Bandwidth of a cosine potential and the torsional A–E splitting

1. Premises

I take a particle of mass m in one dimension, with H = −(ħ²/2m) d²/dx² + V(x). The potential is smooth, even and of period a. It vanishes at its minima x = ja, with j an integer, has curvature mω² > 0 there, and rises monotonically from x = 0 to its maximum V₀ at x = b = a/2. By Bloch's theorem I label the stationary states by a phase θ, the Bloch wave number times a:

ψ(x + a) = exp(iθ) ψ(x).   (1)

I work in the deep-well limit: V₀ grows while m, a, the shape V/V₀ and the band index n = 0, 1, 2, … stay fixed. Then ω grows as √V₀, and both ħω/V₀ and ℓ/a tend to zero, where ℓ = √(ħ/mω) is the oscillator length. The sign ≃ means that the ratio of the two sides tends to 1 in this limit. I abbreviate ν = n + 1/2 and σ = (−1)ⁿ.

To define the state of a single well, I keep V for |x| ≤ b and continue it by the constant V₀ outside. Let χ be the real, normalised nth bound state of this potential, positive at large x, and ε_n its energy. Its parity is σ. Near the minimum the quartic term of V is smaller than the quadratic term by a factor of order (x/a)². On the scale ℓ, therefore, χ tends to the oscillator eigenfunction, and first-order perturbation theory gives

ε_n = νħω + O(ħωℓ²/a²).   (2)

Under the barrier I write κ(x) = √(2m[V(x) − ε_n])/ħ, and κ_b = κ(b). Beyond b the state χ decays as exp(−κ_b x), so that χ′(b) = −κ_b χ(b).

2. The band from a boundary term

The levels of one well are ħω apart, while the overlap of states in neighbouring wells falls exponentially with √V₀, because κ under the barrier grows as √V₀. I therefore adopt the tight-binding form, with the same state in each well and with amplitudes fixed by (1):

ψ(x) ≃ Σ_j exp(ijθ) χ(x − ja).   (3)

In the cell |x| ≤ b the Bloch state and χ obey the same Schrödinger equation, with energies E and ε_n. I multiply the equation for ψ by χ, the equation for χ by ψ, subtract, and integrate over the cell:

(E − ε_n) ∫ χψ dx = −(ħ²/2m) [w(b) − w(−b)],   w = χψ′ − χ′ψ.   (4)

The integral on the left tends to 1, because χ is concentrated in the cell and the neighbours contribute exponentially small tails. At each end of the cell I keep the two adjacent wells in (3); the next ones carry a further factor exp(−κ_b a). Parity gives χ(−b) = σχ(b) and χ′(−b) = −σχ′(b), so

ψ(b) = χ(b) [1 + σ exp(iθ)],
ψ′(b) = χ′(b) [1 − σ exp(iθ)],
ψ(−b) = χ(b) [exp(−iθ) + σ],
ψ′(−b) = χ′(b) [exp(−iθ) − σ].

Hence w(b) = −2σ exp(iθ) χ(b)χ′(b) and w(−b) = 2σ exp(−iθ) χ(b)χ′(b). Their difference is −4σ cos θ χ(b)χ′(b), and (4) gives, to leading order,

E_n(θ) = ε_n − 2(−1)ⁿ J_n cos θ,   (5)

J_n = −(ħ²/m) χ(b)χ′(b) = (ħ²/m) κ_b χ(b)².   (6)

Since J_n is positive, the band has width 4J_n. Even bands have their minimum at θ = 0 and odd bands at θ = π. It remains to find the amplitude of χ in the middle of the barrier.

3. The tail of the single-well state

Let x_n be the turning point in 0 < x < b, where V(x_n) = ε_n. Where |κ′| ≪ κ², the decaying WKB solution is

χ(x) ≃ B κ^(−1/2) exp(−∫ κ dx),   (7)

with the integral taken from x_n to x. It meets the condition χ′(b) = −κ_b χ(b), because κ′(b) = 0. I define the exponent for the whole barrier,

K = ∫ κ dx from x_n to a − x_n.

By symmetry the integral from x_n to b is K/2. Inserting (7) in (6) cancels κ_b and leaves

J_n ≃ (ħ²/m) B² exp(−K).   (8)

I fix B by matching (7) to the oscillator eigenfunction. With ξ = x/ℓ, the quadratic potential gives κ = √(ξ² − 2ν)/ℓ, so the WKB condition holds for ξ ≫ √(2ν). The quartic term changes the exponent in (7) by an amount of order ξ⁴ℓ²/a², which is small for ξ ≪ √(a/ℓ). Both descriptions thus hold in the window √(2ν) ≪ ξ ≪ √(a/ℓ), which opens in the deep-well limit.

In this window the exponent is

∫ √(t² − 2ν) dt from √(2ν) to ξ
= (ξ/2) √(ξ² − 2ν) − ν arcosh(ξ/√(2ν))
= ξ²/2 − ν/2 − ν ln(2ξ/√(2ν)) + O(ν²/ξ²).   (9)

The prefactor κ^(−1/2) tends to √(ℓ/ξ). With e the base of natural logarithms, (7) becomes

χ ≃ B √ℓ (2e/ν)^(ν/2) ξⁿ exp(−ξ²/2).

The normalised oscillator state is (2ⁿ n! √π ℓ)^(−1/2) H_n(ξ) exp(−ξ²/2). The leading term of the Hermite polynomial H_n is (2ξ)ⁿ, so in the same window

χ ≃ [2ⁿ/(n! √π ℓ)]^(1/2) ξⁿ exp(−ξ²/2).

The two forms have the same dependence on ξ. Equating the squares of their coefficients, and using 2ⁿ/2^ν = 1/√2, I find

B² = g_n/(2πℓ²),   g_n = (√(2π)/n!) (ν/e)^ν.   (10)

In particular g₀ = √(π/e) = 1.075, and g_n tends to 1 at large n by Stirling's formula. I put (10) into (8) and use ħ²/(mℓ²) = ħω. The bandwidth is

4J_n ≃ (2ħω/π) g_n exp(−K).   (11)

4. The cosine potential

I now take V = V₀ sin²(kx) = (V₀/2)(1 − cos 2kx), of period a = π/k, and define

E_r = ħ²k²/(2m),   s = V₀/E_r.

The curvature at the minimum is mω² = 2V₀k², which gives ħω = 2E_r√s and kℓ = s^(−1/4). With y = kx and η = ε_n/V₀,

K = 2√s ∫ √(sin²y − η) dy from arcsin √η to π/2,

and (2) gives η = 2ν/√s + O(1/s).

Because K stands in an exponent, I need it up to terms that vanish as s grows. The integral is therefore needed through order η. I split it at a point y₁ with η^(1/2) ≪ y₁ ≪ η^(1/4).

Below y₁ I replace sin y by y, at a cost of order y₁⁴. Equation (9), with η in place of 2ν, then gives

y₁²/2 − η/4 − (η/2) ln(2y₁/√η).

Above y₁ I expand the root as sin y − η/(2 sin y), at a cost of order η²/y₁². This integrates to cos y₁ + (η/2) ln tan(y₁/2), which for small y₁ is

1 − y₁²/2 + (η/2) ln(y₁/2).

The terms dropped are of orders y₁⁴, η²/y₁² and ηy₁², each small against η by the choice of y₁. In the sum of the two parts y₁ cancels, leaving 1 − (η/4) ln(16e/η). The O(1/s) part of η changes K by an amount of order (ln s)/√s, which vanishes in the limit. I may thus set η = 2ν/√s and obtain, up to vanishing terms,

K = 2√s − ν ln(8e√s/ν).   (12)

In the product g_n exp(−K) the factor (e/ν)^ν from (12) cancels the factor (ν/e)^ν from (10):

g_n exp(−K) ≃ (√(2π)/n!) (8√s)^ν exp(−2√s).

Multiplying by ħω/(2π) = E_r√s/π, as (11) requires, I arrive at

J_n ≃ (4/√π) E_r (8ⁿ/n!) s^(n/2 + 3/4) exp(−2√s).   (13)

For the lowest band this is

J₀ ≃ (4/√π) E_r s^(3/4) exp(−2√s).   (14)

Successive widths are in the ratio J_(n+1)/J_n ≃ 8√s/(n + 1). These results hold for fixed n as s → ∞.

5. The threefold rotor

I take a rotor with torsion angle φ and moment of inertia I, turning against a fixed frame. With F = ħ²/(2I) and barrier height V₃,

H = −F d²/dφ² + (V₃/2)(1 − cos 3φ),

acting on wave functions of period 2π. The potential is V₃ sin²(3φ/2). This is the problem of section 4 with ħ²/2m replaced by F, k = 3/2 and a = 2π/3, so

E_r = 9F/4,   s = 4V₃/(9F).

Three steps of length a make a full turn, so (1) and the periodicity require exp(3iθ) = 1. Each band is reduced to three states. The state with θ = 0 is unchanged by a rotation through 2π/3 and has symmetry A in the group C₃. The states with θ = ±2π/3 form the degenerate pair E. Since cos(2π/3) = −1/2, equation (5) puts A at ε_n − 2σJ_n and E at ε_n + σJ_n. The energy of E minus that of A is

Δ_n = (−1)ⁿ 3J_n.   (15)

The splitting is three quarters of the bandwidth in magnitude, with A below E for even n and above E for odd n. For the torsional ground state, (14) gives

Δ₀ ≃ 6√(6/π) F (V₃/F)^(3/4) exp[−(4/3)√(V₃/F)].   (16)

6. Illustration: charge dispersion of a transmon

I model the transmon by

H = 4E_C (−i d/dφ − n_g)² − E_J cos φ,

acting on functions Ψ of period 2π in the junction phase φ. Here E_C is the charging energy of one electron, E_J the Josephson energy, and n_g the offset charge in units of the Cooper-pair charge.

The substitution Ψ = exp(i n_g φ) ψ removes n_g from H and turns the periodicity into ψ(φ + 2π) = exp(−2πi n_g) ψ(φ). This is (1) with θ = −2πn_g. Since −E_J cos φ = 2E_J sin²(φ/2) − E_J, section 4 applies, up to a constant energy, with ħ²/2m replaced by 4E_C, k = 1/2 and V₀ = 2E_J. Thus

E_r = E_C,   s = 2E_J/E_C,   ħω = √(8E_J E_C).

I define the charge dispersion D_n as the energy of level n at n_g = 1/2 minus its energy at n_g = 0. By (5) it equals (−1)ⁿ 4J_n, and (13) gives

D_n ≃ (−1)ⁿ (16/√π) E_C (8ⁿ/n!) (2E_J/E_C)^(n/2 + 3/4) exp[−√(8E_J/E_C)].   (17)

I set E_J/E_C = 50 and assume for the model E_C/h = 250 MHz. Then s = 100 and ω/2π = 5 GHz. For n = 0 and n = 1, the parameter 2ν/√s is 0.10 and 0.30, and (12) gives K = 17.0 and 12.5. Equation (17) yields

D₀/h = 147 Hz,   D₁/h = −11.8 kHz.

To check these values I diagonalise H in the charge basis exp(iNφ), with integers |N| ≤ 15. The diagonal elements are 4E_C(N − n_g)², and neighbouring N are coupled by −E_J/2. The eigenvalues at n_g = 0 and n_g = 1/2 give

D₀/h = 140 Hz,   D₁/h = −9.77 kHz.

The signs agree with (17), and the magnitudes are smaller, by factors 0.955 and 0.830. I repeat the diagonalisation at E_J/E_C = 72 and extrapolate these factors linearly in 1/√s to infinite depth. The results, 1.001 and 1.002, are within one percent of the limit 1 that (17) requires.

The magnitude $|D_n|/h$ of the charge dispersion is plotted on a logarithmic scale against $E_J/E_C$ for n = 0 and n = 1, from (17) and from the diagonalisation, with $E_C/h$ held at 250 MHz. Both dispersions fall by many orders of magnitude as the wells deepen, and that of the excited level remains the larger. Equation (17) lies above the diagonalisation, more visibly for n = 1, and the gap narrows as $E_J/E_C$ grows.

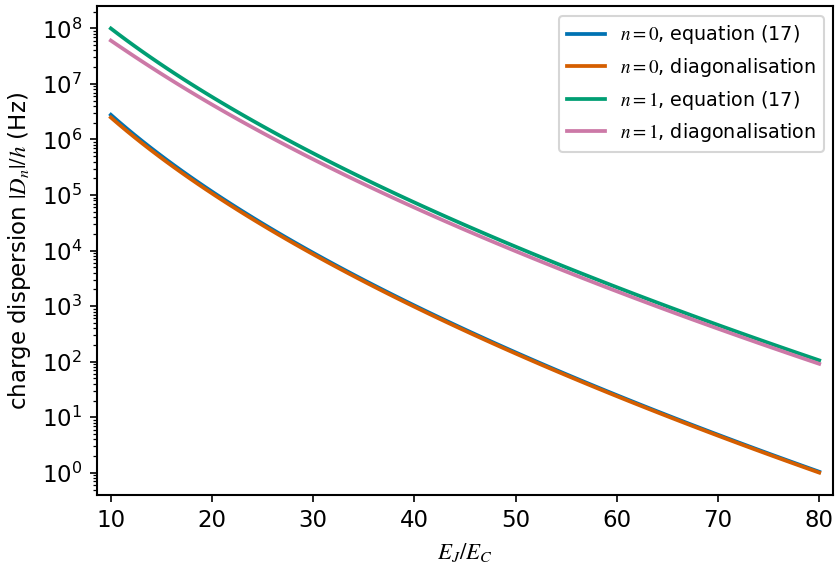

Because the two levels move in opposite directions, the frequency of the 0 → 1 transition varies with offset charge as 2(J₀ + J₁) cos(2πn_g)/h about its mean. At E_J/E_C = 50 its peak-to-peak variation in this model, (D₀ − D₁)/h, is 11.9 kHz from (17) and 9.91 kHz from the diagonalisation.